# Local field in CaF₂ from slow and sudden demagnetisation: solution key

## Problem

A CaF₂ crystal is held at 1 T until its nuclear spins have the lattice temperature, 4.2 K. The field is then lowered to $B_f$ = 0.5 mT without change of direction. This is done in two ways, each from a fresh start.

- **Slow run.** The spins pass through equilibrium states all the way down.
- **Sudden run.** The switch is so short that the density operator doesn't change. The spins then equilibrate among themselves at $B_f$.

During both runs no heat passes between spins and lattice. A detector reads the magnetisation along the field before the change and at its end. Each final reading is divided by the initial one. The data are made for this exercise and rounded as readings are.

| Run | Normalised reading | Standard error |
|---|---|---|
| slow, $S_s$ | 0.754 | 0.004 |
| sudden, $S_q$ | 0.632 | 0.004 |

The two errors are independent. The detector gain at $B_f$ is $\eta$ times the gain at the initial field; $\eta$ is unknown, but it doesn't exceed 1.

(a) Relate the readings to the local field $B_L$ and to $\eta$.
(b) Infer $B_L$ and $\eta$.
(c) Derive their errors, and find the field $B_f$ that would give the smallest relative error of $B_L$.
(d) Infer the nuclear $g$ factor of the F sites.
(e) Find the spin temperatures after a slow and after a sudden change to zero field.

**Model.** Each F site carries a spin ½ with moment $\boldsymbol\mu=m\mathbf I$, where $m=g\mu_N$ and $\mathbf I$ is dimensionless. Ca sites carry no moment. The spins interact as point dipoles, and an equilibrium state has a single spin temperature $T=1/(k_B\beta)$. Magnetisation and energy are taken to first order in $\beta$, entropy to second order.

## (a) Readings in terms of the parameters (8 marks)

For $N$ spins the Hamiltonian is

$$H(B)=-mB\sum_i I_{iz}+H_d .$$

Let $\langle X\rangle_0$ denote the trace of $X$ divided by the number of states. The dipolar term $H_d$ is bilinear in spins of different sites, and each spin component has zero trace. Hence $\langle I_{iz}H_d\rangle_0=0$. Define $B_L$ by

$$\langle H_d^2\rangle_0=\tfrac14 Nm^2B_L^2 .$$

With $\langle I_{iz}^2\rangle_0=\tfrac14$, two fields $B$ and $B'$ give

$$\langle H(B)H(B')\rangle_0=\tfrac14Nm^2\,(BB'+B_L^2).$$

The density operator is proportional to $1-\beta H$. Magnetisation, energy and entropy are therefore

$$M=\tfrac14Nm^2\beta B,\qquad E=-\tfrac14Nm^2\beta(B^2+B_L^2),$$

$$\mathcal S=Nk_B\ln2-\tfrac18Nk_Bm^2\beta^2(B^2+B_L^2).$$

**Slow run.** The change is reversible and no heat enters, so $\mathcal S$ is constant:

$$T_f=T_i\sqrt{\frac{B_f^2+B_L^2}{B_i^2+B_L^2}} .$$

**Sudden run.** Just after the switch the density operator is still $1-\beta_iH(B_i)$, up to normalisation, while the Hamiltonian is $H(B_f)$. The energy is then $-\tfrac14Nm^2\beta_i(B_iB_f+B_L^2)$. It is conserved during equilibration at constant field, so

$$T_f=T_i\,\frac{B_f^2+B_L^2}{B_iB_f+B_L^2}.$$

Since $M\propto B/T$, the readings are $S_s=\eta f_s$ and $S_q=\eta f_q$, with

$$f_s=\frac{B_f}{B_i}\sqrt{\frac{B_i^2+B_L^2}{B_f^2+B_L^2}},\qquad f_q=\frac{B_f}{B_i}\,\frac{B_iB_f+B_L^2}{B_f^2+B_L^2}.$$

## (b) Inversion (6 marks)

The ratio of the readings is free of $\eta$:

$$r=\frac{S_q}{S_s}=\frac{B_iB_f+B_L^2}{\sqrt{(B_i^2+B_L^2)(B_f^2+B_L^2)}}=\cos\theta .$$

Here $\theta$ is the angle between the plane vectors $(B_i,B_L)$ and $(B_f,B_L)$. Their cross product divided by their dot product gives

$$t\equiv\tan\theta=\frac{\sqrt{1-r^2}}{r}=\frac{B_L(B_i-B_f)}{B_iB_f+B_L^2}.$$

This is a quadratic equation for the local field:

$$tB_L^2-(B_i-B_f)B_L+tB_iB_f=0 .$$

The product of its roots is $B_iB_f$. The smaller root is

$$B_L=\frac{2tB_iB_f}{(B_i-B_f)+\sqrt{(B_i-B_f)^2-4t^2B_iB_f}} .$$

The data give $r$ = 0.8382 and $t$ = 0.6506. The roots are 0.326 mT and 1.54 T.

The gain ratio $\eta=S_s/f_s$ decides between them. The larger root would require $\eta$ = 1260, against the stated bound of 1. The smaller root gives $\eta$ = 0.900 and is the solution.

## (c) Errors (7 marks)

Differentiating $\ln r$ with respect to $B_L$ and collecting terms gives

$$\frac{d\ln r}{dB_L}=-\frac1K,\qquad K=\frac{(B_iB_f+B_L^2)(B_f^2+B_L^2)(B_i^2+B_L^2)}{B_L(B_i-B_f)^2(B_iB_f-B_L^2)} .$$

Because $\ln r=\ln S_q-\ln S_s$, small errors in the readings shift the local field by

$$\delta B_L=K\left(\frac{\delta S_s}{S_s}-\frac{\delta S_q}{S_q}\right).$$

For independent errors with standard deviation $\sigma$ this becomes

$$\sigma_{B_L}=K\sigma\sqrt{S_s^{-2}+S_q^{-2}} .$$

The gain ratio depends on $S_s$ directly and also through $B_L$. From $\ln\eta=\ln S_s-\ln f_s(B_L)$,

$$\frac{\delta\eta}{\eta}=(1+w)\frac{\delta S_s}{S_s}-w\frac{\delta S_q}{S_q},\qquad w=-K\frac{d\ln f_s}{dB_L}=\frac{(B_i+B_f)(B_iB_f+B_L^2)}{(B_i-B_f)(B_iB_f-B_L^2)} .$$

Therefore

$$\frac{\sigma_\eta}{\eta}=\sigma\sqrt{\frac{(1+w)^2}{S_s^2}+\frac{w^2}{S_q^2}} .$$

With $K$ = 1.10 mT and $w$ = 1.001, the results are

- $B_L$ = 0.326 ± 0.009 mT,
- $\eta$ = 0.900 ± 0.011.

As a check on the linear formula, solve the quadratic again with $S_s$ raised by one standard error. The root moves by 0.00577 mT; the linear formula gives 0.00581 mT.

**Best final field.** Take the limit $B_i\to\infty$ at fixed $B_f$, $B_L$, $\eta$ and $\sigma$, and put $z=B_f^2/(B_f^2+B_L^2)$. Then $S_s=\eta\sqrt z$, $S_q=\eta z$ and $K/B_L=1/(1-z)$, so

$$\frac{\sigma_{B_L}}{B_L}=\frac{\sigma}{\eta}\,\frac{\sqrt{1+z}}{z(1-z)} .$$

Setting the derivative of its logarithm to zero gives $3z^2+3z-2=0$. The root between 0 and 1 is

$$z=\frac{\sqrt{33}-3}{6} .$$

The expression diverges at both ends of the interval, so this root is the minimum. It corresponds to $B_f=B_L\sqrt{z/(1-z)}$, which is 0.918 $B_L$, or 0.30 mT for the inferred local field.

## (d) The $g$ factor (5 marks)

For two spins at distance $r_{ij}$ along the unit vector $\mathbf n$,

$$H_{ij}=\frac{\mu_0m^2}{4\pi r_{ij}^3}\left[\mathbf I_i\cdot\mathbf I_j-3(\mathbf I_i\cdot\mathbf n)(\mathbf I_j\cdot\mathbf n)\right].$$

The coupling matrix $\delta_{ab}-3n_an_b$ has eigenvalues 1, 1 and −2, whose squares add to 6. Each pair of spin components contributes a factor $\tfrac14\cdot\tfrac14$, so the squared bracket has the mean $\tfrac{6}{16}=\tfrac38$. Cross terms between different pairs have zero trace. Summing over pairs and comparing with the definition of $B_L$ gives

$$B_L^2=\frac34\left(\frac{\mu_0m}{4\pi}\right)^2\sum_{j\neq i}\frac1{r_{ij}^6}.$$

In the fluorite structure the F sites form a simple cubic lattice with edge $a/2$. The sum is thus $64\Sigma/a^6$, where

$$\Sigma=\sum_{(n_1,n_2,n_3)\neq(0,0,0)}\frac1{(n_1^2+n_2^2+n_3^2)^3}$$

has the value 8.402. Solving for $g=m/\mu_N$,

$$g=\frac{\pi a^3B_L}{\mu_0\mu_N\sqrt{3\Sigma}} .$$

The lattice constant is $a$ = 5.466 Å (compiled value, M. Råsander 2015), used here without an error. Since $g\propto B_L$, both have the same relative error, and

$g$ = 5.24 ± 0.15.

The ratio $m\sqrt{B^2+B_L^2}/(k_BT)$ measures the order of the expansion in $\beta$. It is 4.6 × 10⁻⁴ at the start and, by the entropy condition, keeps this value throughout the slow run.

## (e) Change to zero field (4 marks)

**Slow.** At $B_f=0$ the slow formula becomes

$$T_f=\frac{T_iB_L}{\sqrt{B_i^2+B_L^2}},$$

which tends to $T_iB_L/B_i$ for $B_i\gg B_L$. The spin temperature is 1.37 ± 0.04 mK, where the error is that of $B_L$ and $T_i$ is taken as given.

**Sudden.** At $B_f=0$ the sudden formula gives $T_f=T_i$, or 4.2 K. The Zeeman energy vanishes with the field, and the dipolar energy keeps its initial value.

The plot below shows the final spin temperature after each kind of change against $B_f$, with $B_i$ = 1 T, $T_i$ = 4.2 K and the inferred $B_L$ = 0.326 mT held fixed. As $B_f$ falls below $B_L$, the slow curve levels off at its zero-field value. The sudden curve has its minimum near $B_f=B_L$ and climbs back to $T_i$ at much smaller fields.

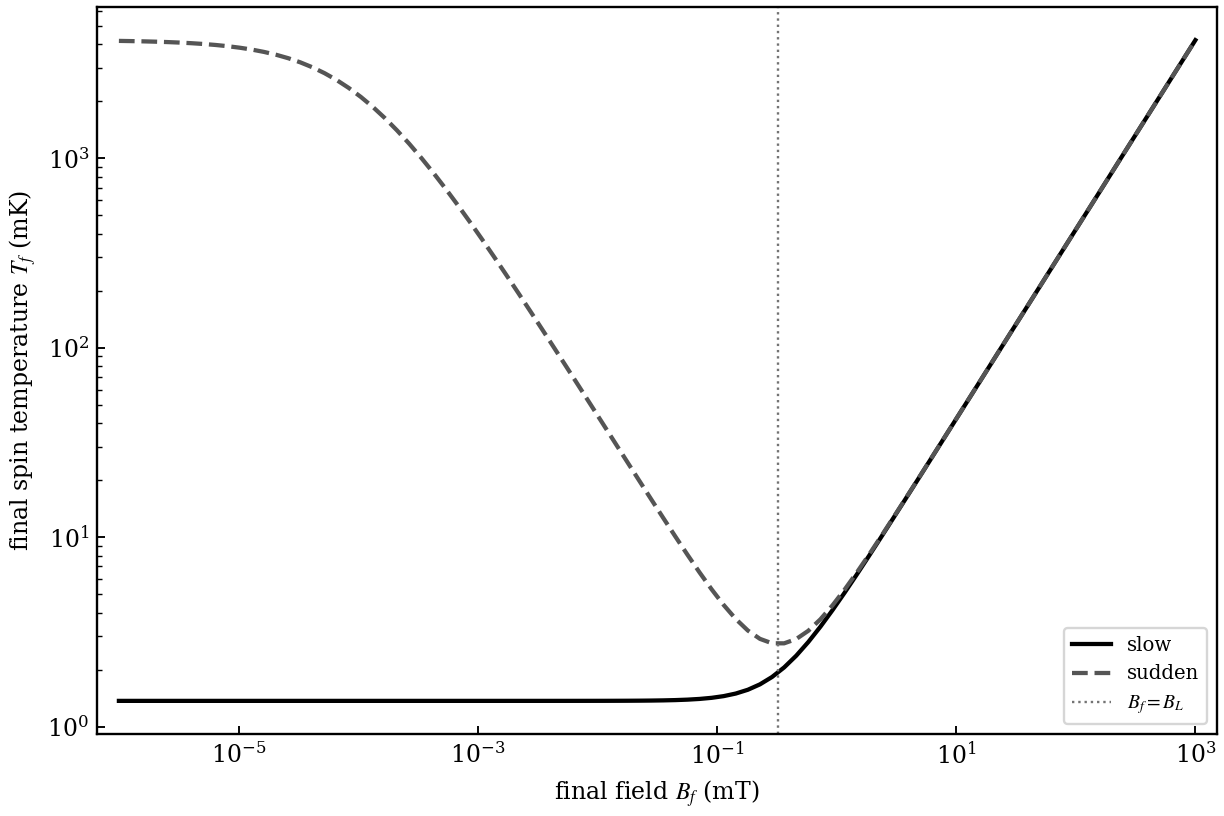

**Remaining order.** Measure order by the entropy deficit $Nk_B\ln2-\mathcal S$, which is proportional to $\beta^2(B^2+B_L^2)$. The slow run preserves it. The sudden run multiplies it by

$$\frac{(B_iB_f+B_L^2)^2}{(B_i^2+B_L^2)(B_f^2+B_L^2)}=\cos^2\theta\le1 .$$

At $B_f=0$ this factor is $B_L^2/(B_i^2+B_L^2)$, here 1.1 × 10⁻⁷. A sudden drop to zero field thus destroys all but this fraction of the initial order, while a slow one converts the order into dipolar order.